Temperature ripple on a patterned wafer and its cutoff period

Premises

I want the temperature ripple that a pattern of period Λ produces in a lamp-heated wafer. I treat the wafer as a laterally unbounded sheet of thickness h, with constant conductivity κ and constant heat capacity per volume ρc. I take it to be thermally thin, so that one temperature T(x,t) stands for the whole thickness; the condition for this is derived at the end. Both faces are grey, with emissivity ε, and radiate to black surroundings at temperature Tw. There is no gas cooling. With σ the Stefan–Boltzmann constant and q(x) the absorbed lamp flux, the energy balance per unit area is

ρch ∂T/∂t = κh ∂²T/∂x² + q(x) − 2εσ(T⁴ − Tw⁴).   (1)

I set q = q₀ + δq cos(Qx), with Q = 2π/Λ and δq > 0. The mean flux fixes the working temperature T₀ through q₀ = 2εσ(T₀⁴ − Tw⁴). Writing T = T₀ + θ and keeping first order in θ/T₀, I get

ρch ∂θ/∂t = κh ∂²θ/∂x² − Hθ + δq cos(Qx),   H = 8εσT₀³.   (2)

The coefficient H is the derivative at T₀ of the radiative loss from the two faces. If the emissivity of one face also carries a modulation δε cos(Qx), then to first order δq is replaced by δq − δε σ(T₀⁴ − Tw⁴). I therefore read δq as the net flux modulation at uniform temperature T₀. Amplitude means half the peak-to-peak swing.

A model with two modes

I keep one basis function for the mean and one for the ripple:

θ(x,t) = a₀(t) + a₁(t) cos(Qx).

Over one period, cos(Qx) averages to 0 and cos²(Qx) to 1/2. I insert the trial form in (2) and average, first with weight 1 and then with weight 2cos(Qx). This gives two uncoupled equations:

ρch da₀/dt = −H a₀,
ρch da₁/dt = −(κhQ² + H) a₁ + δq.   (3)

The mean relaxes by radiation, with time constant τ₀ = ρch/H. The ripple loses heat through two parallel channels: radiation, and conduction from crest to trough. If the modulation is switched on at t = 0 with θ = 0, then a₀ stays zero and

a₁(t) = A[1 − exp(−t/τ)],
A = δq/(κhQ² + 8εσT₀³),
τ = ρch/(κhQ² + 8εσT₀³).   (4)

The truncation loses nothing within (2). The second derivative of cos(Qx) is −Q²cos(Qx), so no term of (2) leads out of the two-function space, and a₁(t) cos(Qx) satisfies the equation at every x. It is also the unique periodic solution for this initial state. The difference w of two such solutions obeys, after integration by parts over a period,

(ρch/2) d/dt ∫w² dx = −κh ∫(∂w/∂x)² dx − H ∫w² dx ≤ 0,

so a difference that starts at zero stays zero.

The cutoff

I define the cutoff period Λc as the period at which the two channels are equal, κhQ² = H. With the healing length ℓ = √(κh/H),

Λc = 2πℓ = 2π√(κh/(8εσT₀³)).   (5)

Amplitude and time constant then share one factor S:

A = (δq/H) S,   τ = τ₀ S,   S = 1/[1 + (Λc/Λ)²].   (6)

For Λ ≫ Λc, S tends to 1 and each point settles to its local radiative balance, with amplitude δq/H. At Λ = Λc the amplitude is half of that. For Λ ≪ Λc,

A → δqΛ²/(4π²κh),   τ → ρcΛ²/(4π²κ).   (7)

Fine patterns are thus suppressed as the period squared, and H drops out. The initial growth rate A/τ = δq/(ρch) is the same for every period: a fine pattern gives a small ripple because its growth stops early.

To keep the amplitude at or below a limit A* < δq/H, I solve (6) for the period and find

Λ ≤ Λc/√(δq/(HA*) − 1).   (8)

Numbers

I take a pattern of period 20 mm on a silicon wafer thinned to 100 µm, with T₀ = 1300 K, Tw = 300 K and δq = 1 W/cm². For κ I use the compiled silicon value of 130 W/(m K) (Ioffe Institute). Its temperature is not stated, and applying it at T₀ is an assumption. I also assume ε = 0.7 and ρc = 2 J/(cm³ K). The results below belong to this model wafer.

The mean flux is q₀ = 22.6 W/cm². The radiative coefficient is H = 697.6 W/(m² K), and the conductive one is κhQ² = 1283 W/(m² K). Equations (4) and (5) give

A = 5.05 K,   τ = 0.101 s,   Λc = 27.1 mm.

Without lateral conduction I would have δq/H = 14.3 K and τ₀ = 0.287 s. At other periods, the sheet formula (6) gives:

Λ (mm) | S | A (K) | τ (ms)
1 | 0.00136 | 0.0195 | 0.389
2 | 0.00541 | 0.0775 | 1.55
20 | 0.352 | 5.05 | 101
200 | 0.982 | 14.1 | 282

Doubling the period between the first two rows multiplies A by 3.98, close to the quadrupling that (7) gives. The 20 mm pattern lies below the cutoff, but near enough to it that (7) overestimates A by the factor 1 + (Λ/Λc)² = 1.54. For a limit A* = 1 K, (8) allows periods up to 7.43 mm.

With an assumed lower conductivity of 25 W/(m K) and everything else unchanged, I get Λc = 11.9 mm, A = 10.6 K and τ = 0.212 s. The same pattern then lies above the cutoff. Since A and Λc depend on κ and h through their product, thinning the wafer by a given factor changes them just as lowering κ by that factor does.

The period Λ is varied in the plot, which shows the amplitude A on logarithmic axes for κ = 130 and 25 W/(m K), with h = 100 µm, T₀ = 1300 K, ε = 0.7 and δq = 1 W/cm² held fixed. Both curves rise as Λ² for fine patterns, as in (7), and level off toward δq/H = 14.3 K, reaching half of that value at their cutoffs. The lower conductivity shifts the curve to shorter periods and leaves the plateau unchanged.

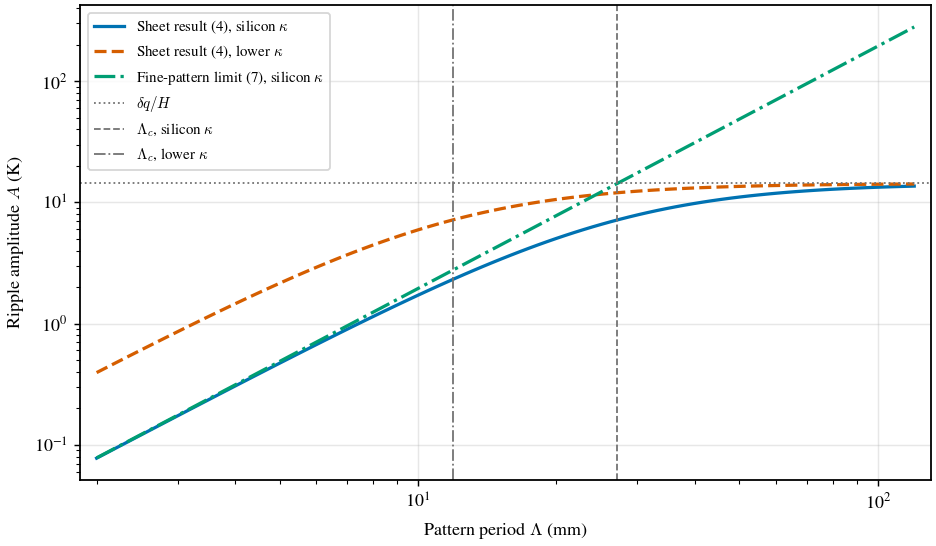

I return to the first conductivity for the rest. At the crest, the terms of (T₀ + A)⁴ that I dropped amount to 0.58 % of the term linear in A that I kept.

Comparison with a general pattern

Because (2) is linear, each harmonic of an arbitrary periodic flux obeys its own copy of the ripple equation in (3). A flux Σ δqₙ cos(nQx), with n ≥ 1, gives the steady ripple

θ(x) = Σ δqₙ cos(nQx)/(κhn²Q² + H),   (9)

and sine terms have the same denominators. The two-mode result is one term of this sum.

I check (9) on stripes of equal width, with modulation +δq for |x| < Λ/4 and −δq over the rest of the period. The coefficients are δqₙ = (4δq/π)(−1)ʲ/n for n = 2j + 1, j = 0, 1, 2, …, and zero for even n. I can also solve the steady equation directly. By antisymmetry θ vanishes at the stripe edges, so within the hot stripe

θ(x) = (δq/H)[1 − cosh(x/ℓ)/cosh(Λ/(4ℓ))].   (10)

At the stripe centre, (10) gives 6.140 K and the series (9) gives 6.140 K. The first harmonic alone gives (4/π)A = 6.428 K. For Λ ≪ Λc the centre value of (10) tends to δqΛ²/(32κh). The period-squared law survives, and the ratio of the full value to the first harmonic tends to π³/32 = 0.969.

Comparison with a slab of finite thickness

To find what thermally thin requires, I resolve the depth z, from the back face at z = 0 to the front face at z = h. The modulation enters at the front, and I give each face the loss coefficient H/2. The steady ripple f(z) cos(Qx) obeys Laplace's equation, so

f″ = Q²f,   κf′(0) = (H/2)f(0),   κf′(h) = δq − (H/2)f(h).

With u = Qh and the Biot number B = Hh/(2κ), the solution is

f(z) = (δq h/κ)[cosh(Qz) + (B/u) sinh(Qz)]/[(u + B²/u) sinh u + 2B cosh u].   (11)

In the same variables, (4) reads A = (δq h/κ)/(u² + 2B). Expanding (11), with u² and B counted as small quantities of the same order, I find to first order

f(h)/A = 1 + (u⁴/3 + Bu² + B²)/(u² + 2B).   (12)

The sheet result is therefore the limit of the slab for u² ≪ 1 and B ≪ 1. These conditions also make the diffusion time across the thickness, ρch²/κ = (u² + 2B)τ, short compared with τ. For the 20 mm pattern on my wafer, u² = 9.87 × 10⁻⁴ and B = 2.68 × 10⁻⁴. The front-face amplitude from (11) exceeds A by 0.0434 %, and (12) gives 0.0434 %.

Since u = 2πh/Λ, the condition on u also bounds the period from below. The 1 mm row of the table has u² = 0.39 and lies outside the thin-sheet range: the front-face amplitude from (11) exceeds the tabulated A by 13 %. For the 2 mm row, u² = 0.099 and the excess is 3.3 %.

Equations (4) to (8) thus hold for constant κ, ρc and ε, radiative loss from both faces about a steady T₀, and A ≪ T₀, (Qh)² ≪ 1 and Hh/(2κ) ≪ 1.